\section*{Logarithmic threshold drift of an n-channel silicon MOSFET caused by interface-trap emission}

\subsection*{Question}

Electron traps at the oxide interface of an n-channel silicon MOSFET are filled by a gate pulse, which ends at $t=0$. The traps then emit their electrons thermally, and the threshold voltage $V_T$ drifts. The following premises hold.

\begin{enumerate}
\item The trap depth $E$ is measured downwards from the conduction-band edge at the interface. The traps occupy $0<E<E_m$ with a uniform density $D_{it}$ per unit area and unit energy. Each trap holds at most one electron, and all are filled at $t=0$.
\item A filled trap emits at the rate $e(E)=\nu\,\mathrm{e}^{-E/kT}$. The attempt rate $\nu$ is the same for all traps, and $\nu$, $E$ and the temperature $T$ do not change with time. The traps are independent of one another.
\item Emitted electrons are removed from the interface, and no electron is recaptured.
\item The traps lie in the plane of the interface. All other charge at this plane is static, and the volume of the oxide is free of charge.
\item $V_T(t)$ is the gate voltage that produces a fixed surface potential $\psi_T$ and a fixed semiconductor charge per area $Q_T$ while the traps keep the occupation they have at time $t$. The reading does not alter that occupation.
\end{enumerate}

The elementary charge is $q>0$, so an electron carries $-q$. The oxide has thickness $t_{ox}$, relative permittivity $\epsilon_{ox}$ and capacitance per area $C_{ox}$.

\begin{enumerate}
\item[(a)] Find the occupation $f(E,t)$ and describe how it moves through the trap band.
\item[(b)] Express the density $n(t)$ of trapped electrons as an integral over a dimensionless variable.
\item[(c)] Find the density emitted between $t_1$ and $t_2>t_1$, with bounds on the corrections to its logarithmic form.
\item[(d)] Find the depth of a sharp edge that would account for all electrons emitted since $t=0$.
\item[(e)] Derive the threshold shift and its logarithmic slope.
\item[(f)] Evaluate the shift at 10 K for $t_{ox}$ = 5 nm, between $t_1$ = 1 ms and $t_2$ = 100 s. The model device has the assumed parameters $D_{it}$ = 10¹² cm$^{-2}$\,eV$^{-1}$, $\nu$ = 10¹⁰ s$^{-1}$, $E_m$ = 50 meV and $\epsilon_{ox}$ = 4.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Occupation of a trap [4 marks]}

With a capture rate $c$, the occupation of a trap would obey $\partial f/\partial t=c(1-f)-e(E)f$. Premise 3 sets $c=0$, which leaves
\begin{equation}
\frac{\partial f}{\partial t}=-\nu\,\mathrm{e}^{-E/kT}f,\qquad f(E,0)=1 .
\end{equation}
The coefficient of $f$ does not depend on time, so integration at fixed $E$ gives
\begin{equation}
f(E,t)=\exp\!\left(-\nu t\,\mathrm{e}^{-E/kT}\right).
\label{occ}
\end{equation}
For $\nu t>1$, define the depth at which the product of emission rate and elapsed time equals one:
\begin{equation}
E_*(t)=kT\ln(\nu t).
\label{front}
\end{equation}
Replacing $\nu t$ by $\mathrm{e}^{E_*/kT}$ in (\ref{occ}) gives
\begin{equation}
f(E,t)=\exp\!\left[-\exp\!\left(-\frac{E-E_*(t)}{kT}\right)\right].
\label{travel}
\end{equation}
The occupation depends on $E$ and $t$ through the difference $E-E_*(t)$ alone. It is therefore a profile of fixed shape that moves to greater depth as $E_*$ grows. It tends to 0 far above $E_*$ in energy, where the traps are shallow, and to 1 far below it, where they are deep. At $E=E_*$ the occupation is $1/\mathrm{e}$.

The width of the profile follows by solving (\ref{travel}) for the depth, which gives $E-E_*=-kT\ln(-\ln f)$. Between $f=1/10$ and $f=9/10$ the depth increases by
\begin{equation}
\Delta E=kT\ln\frac{\ln 10}{\ln(10/9)} ,
\end{equation}
which is 3.08 $kT$ at every time.

\subsubsection*{(b) Density of trapped electrons [3 marks]}

The traps are uniformly distributed in energy, so
\begin{equation}
n(t)=D_{it}\int_0^{E_m}\exp\!\left(-\nu t\,\mathrm{e}^{-E/kT}\right)\mathrm{d}E .
\end{equation}
Substitute $u=\nu t\,\mathrm{e}^{-E/kT}$ at fixed $t$. Then $\mathrm{d}u=-u\,\mathrm{d}E/kT$, hence $\mathrm{d}E=-kT\,\mathrm{d}u/u$. The limit $E=0$ becomes $u=\nu t$. The limit $E=E_m$ becomes $u=at$, where
\begin{equation}
a=\nu\,\mathrm{e}^{-E_m/kT}
\end{equation}
is the emission rate at the bottom of the band. The minus sign reverses the limits, and
\begin{equation}
n(t)=D_{it}kT\int_{at}^{\nu t}\frac{\mathrm{e}^{-u}}{u}\,\mathrm{d}u .
\label{nt}
\end{equation}

\subsubsection*{(c) Density emitted between two times [6 marks]}

Without recapture, the density emitted between $t_1$ and $t_2$ is $N=n(t_1)-n(t_2)$. Let $G$ be an antiderivative of $\mathrm{e}^{-u}/u$ for $u>0$. Equation (\ref{nt}) gives
\begin{align}
\frac{N}{D_{it}kT}
&=[G(\nu t_1)-G(at_1)]-[G(\nu t_2)-G(at_2)]\nonumber\\
&=\int_{at_1}^{at_2}\frac{\mathrm{e}^{-u}}{u}\,\mathrm{d}u
-\int_{\nu t_1}^{\nu t_2}\frac{\mathrm{e}^{-u}}{u}\,\mathrm{d}u .
\end{align}
In the first integral write $\mathrm{e}^{-u}=1-(1-\mathrm{e}^{-u})$. The term 1 contributes $\ln(at_2/at_1)=\ln(t_2/t_1)$, so
\begin{equation}
N=D_{it}kT\left[\ln\frac{t_2}{t_1}-\delta_d-\delta_s\right],
\label{exactN}
\end{equation}
with
\begin{equation}
\delta_d=\int_{at_1}^{at_2}\frac{1-\mathrm{e}^{-u}}{u}\,\mathrm{d}u,
\qquad
\delta_s=\int_{\nu t_1}^{\nu t_2}\frac{\mathrm{e}^{-u}}{u}\,\mathrm{d}u .
\end{equation}
The term $\delta_d$ comes from the deep end of the band and $\delta_s$ from the shallow end. Both are positive, so the finite band emits less than the logarithmic term.

For $u>0$ the inequality $0<1-\mathrm{e}^{-u}<u$ holds, and the integrand of $\delta_d$ lies between 0 and 1. In $\delta_s$ the factor $1/u$ is at most $1/(\nu t_1)$, and extending the upper limit to infinity increases the integral. Therefore
\begin{equation}
0<\delta_d<a(t_2-t_1),\qquad
0<\delta_s<\frac{\mathrm{e}^{-\nu t_1}}{\nu t_1} .
\label{bounds}
\end{equation}
Both corrections vanish in the limit $at_2\to0$, $\nu t_1\to\infty$ at fixed $t_2/t_1$. The first condition means that the deepest traps have not begun to emit by $t_2$. The second means that the shallowest traps are already empty at $t_1$. In this limit
\begin{equation}
N=D_{it}kT\ln\frac{t_2}{t_1}.
\label{Nlog}
\end{equation}
The moving profile of part (a) gives the same result. Its displacement is $E_*(t_2)-E_*(t_1)=kT\ln(t_2/t_1)$, and a displacement of a fixed profile inside a uniform band empties $D_{it}$ traps per area and unit energy of displacement. The attempt rate cancels because it shifts both positions by the same amount.

\subsubsection*{(d) Equivalent sharp edge [4 marks]}

The density emitted since $t=0$ is $m(t)=D_{it}E_m-n(t)$. The definition of $a$ gives $E_m=kT\ln(\nu/a)=kT\int_{at}^{\nu t}\mathrm{d}u/u$. Subtracting (\ref{nt}) yields
\begin{equation}
m(t)=D_{it}kT\int_{at}^{\nu t}\frac{1-\mathrm{e}^{-u}}{u}\,\mathrm{d}u .
\end{equation}
For $at\to0$ the lower limit becomes 0. Split the integral at $u=1$ and use the integral representation of Euler's constant,
\begin{equation}
\gamma=\int_0^1\frac{1-\mathrm{e}^{-u}}{u}\,\mathrm{d}u-\int_1^\infty\frac{\mathrm{e}^{-u}}{u}\,\mathrm{d}u .
\end{equation}
With $X=\nu t$ this gives
\begin{align}
\int_0^X\frac{1-\mathrm{e}^{-u}}{u}\,\mathrm{d}u
&=\int_0^1\frac{1-\mathrm{e}^{-u}}{u}\,\mathrm{d}u+\ln X-\int_1^X\frac{\mathrm{e}^{-u}}{u}\,\mathrm{d}u\nonumber\\
&=\ln X+\gamma+\int_X^\infty\frac{\mathrm{e}^{-u}}{u}\,\mathrm{d}u .
\end{align}
The last integral vanishes as $X\to\infty$. For $\nu t\gg1$ and $at\ll1$, to leading order in the corrections,
\begin{equation}
m(t)=D_{it}\left[E_*(t)+\gamma kT\right].
\end{equation}
A sharp edge that reproduces the emitted density thus lies at $E_*+\gamma kT$, with $\gamma$ = 0.577. The depth $kT\ln(\nu t)$ marks the occupation $1/\mathrm{e}$. The offset $\gamma kT$ is the same at $t_1$ and $t_2$, so it cancels in (\ref{Nlog}).

\subsubsection*{(e) Threshold shift [6 marks]}

Let $F_{ox}$ be the oxide field, positive from gate to semiconductor. Gauss's law at the metal surface gives the gate charge per area $Q_G=\epsilon_{ox}\epsilon_0F_{ox}$. The field is uniform because the oxide volume is free of charge, so the oxide voltage is $V_{ox}=F_{ox}t_{ox}$. Hence
\begin{equation}
Q_G=C_{ox}V_{ox},\qquad C_{ox}=\frac{\epsilon_{ox}\epsilon_0}{t_{ox}} .
\end{equation}
With the constant contact potential $V_c$ and the surface potential $\psi_s$, the gate voltage is $V_G=V_c+\psi_s+V_{ox}$. Let $Q_s$ be the semiconductor charge, $Q_f$ the static interface charge and $Q_{it}$ the trap charge, all per area. Neutrality of the stack requires
\begin{equation}
Q_G+Q_f+Q_{it}+Q_s=0 .
\end{equation}
Eliminating $Q_G$ and $V_{ox}$ gives
\begin{equation}
V_G=V_c+\psi_s-\frac{Q_f+Q_{it}+Q_s}{C_{ox}} .
\end{equation}
At threshold, premise 5 fixes $\psi_s=\psi_T$ and $Q_s=Q_T$. Let $Q_0$ be the charge of the trap band when all its traps are empty. It is zero for acceptor-like traps and $qD_{it}E_m$ for donor-like traps. Each trapped electron adds $-q$, so $Q_{it}(t)=Q_0-qn(t)$ and
\begin{equation}
V_T(t)=V_c+\psi_T-\frac{Q_f+Q_0+Q_T}{C_{ox}}+\frac{q\,n(t)}{C_{ox}} .
\label{VT}
\end{equation}
The last term is the one that depends on time. The shift is
\begin{equation}
\Delta V_T=V_T(t_2)-V_T(t_1)=\frac{q[n(t_2)-n(t_1)]}{C_{ox}}=-\frac{qN}{C_{ox}} ,
\end{equation}
and with (\ref{Nlog})
\begin{equation}
\boxed{\;\Delta V_T=-\frac{q\,D_{it}\,kT}{C_{ox}}\,\ln\frac{t_2}{t_1}\;}
\label{final}
\end{equation}
The sign is negative because emission makes the interface charge more positive, and a lower gate voltage then produces the same semiconductor state. The charge $Q_0$ has cancelled, so acceptor-like and donor-like traps give the same shift. If $D_{it}$ is stated per electronvolt, $kT$ is inserted in electronvolts.

The slope follows from (\ref{nt}) by differentiating both limits:
\begin{equation}
t\,\frac{\mathrm{d}n}{\mathrm{d}t}=D_{it}kT\left(\mathrm{e}^{-\nu t}-\mathrm{e}^{-at}\right).
\end{equation}
Under the conditions of part (c) the bracket tends to $-1$, and
\begin{equation}
\frac{\mathrm{d}V_T}{\mathrm{d}\ln t}=-\frac{q\,D_{it}\,kT}{C_{ox}} .
\end{equation}
This slope is constant in $\ln t$, and its integral from $t_1$ to $t_2$ is (\ref{final}). Each decade of time contributes the slope multiplied by $\ln10$.

\subsubsection*{(f) Numerical illustration [5 marks]}

The thermal energy is $kT$ = 0.862 meV and $\ln(t_2/t_1)$ = 11.5. Equation (\ref{front}) places the emission front at $E_*(t_1)$ = 13.9 meV and $E_*(t_2)$ = 23.8 meV. Both depths lie inside the assumed trap band.

The occupation $f(E,t)$ from (\ref{occ}) is plotted against the trap depth for times one decade apart, from $t_1$ to $t_2$, with $T$ = 10 K and $\nu$ = 10¹⁰ s$^{-1}$ held fixed. The profile keeps its shape and moves deeper by $kT\ln10$ = 1.98 meV in each decade, which is why equal ratios of time empty equal numbers of traps. Each curve crosses the horizontal line at its depth $E_*(t)$.

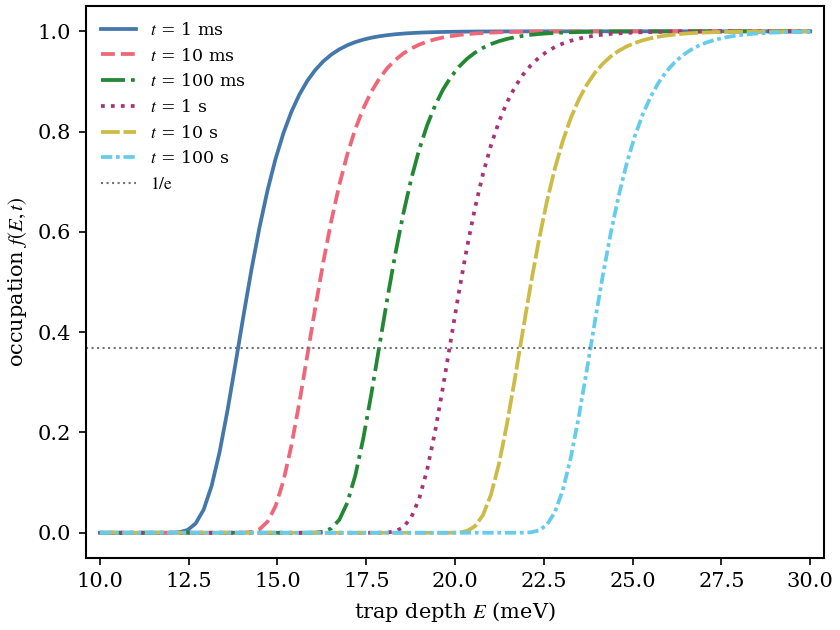

The bounds (\ref{bounds}) limit the relative correction to the logarithmic law to less than 5.5 × 10⁻¹⁵, so (\ref{final}) applies to this model at the printed precision.

The emitted density from (\ref{Nlog}) is $N$ = 9.92 × 10⁹ cm$^{-2}$. The oxide capacitance is $C_{ox}$ = 0.00708 F\,m$^{-2}$. The threshold shift is therefore

\begin{center}
$\Delta V_T$ = −2.24 mV,
\end{center}

or −0.449 mV for each of the five decades between $t_1$ and $t_2$. This value belongs to the model device, since it rests on the assumed $D_{it}$ and $\epsilon_{ox}$.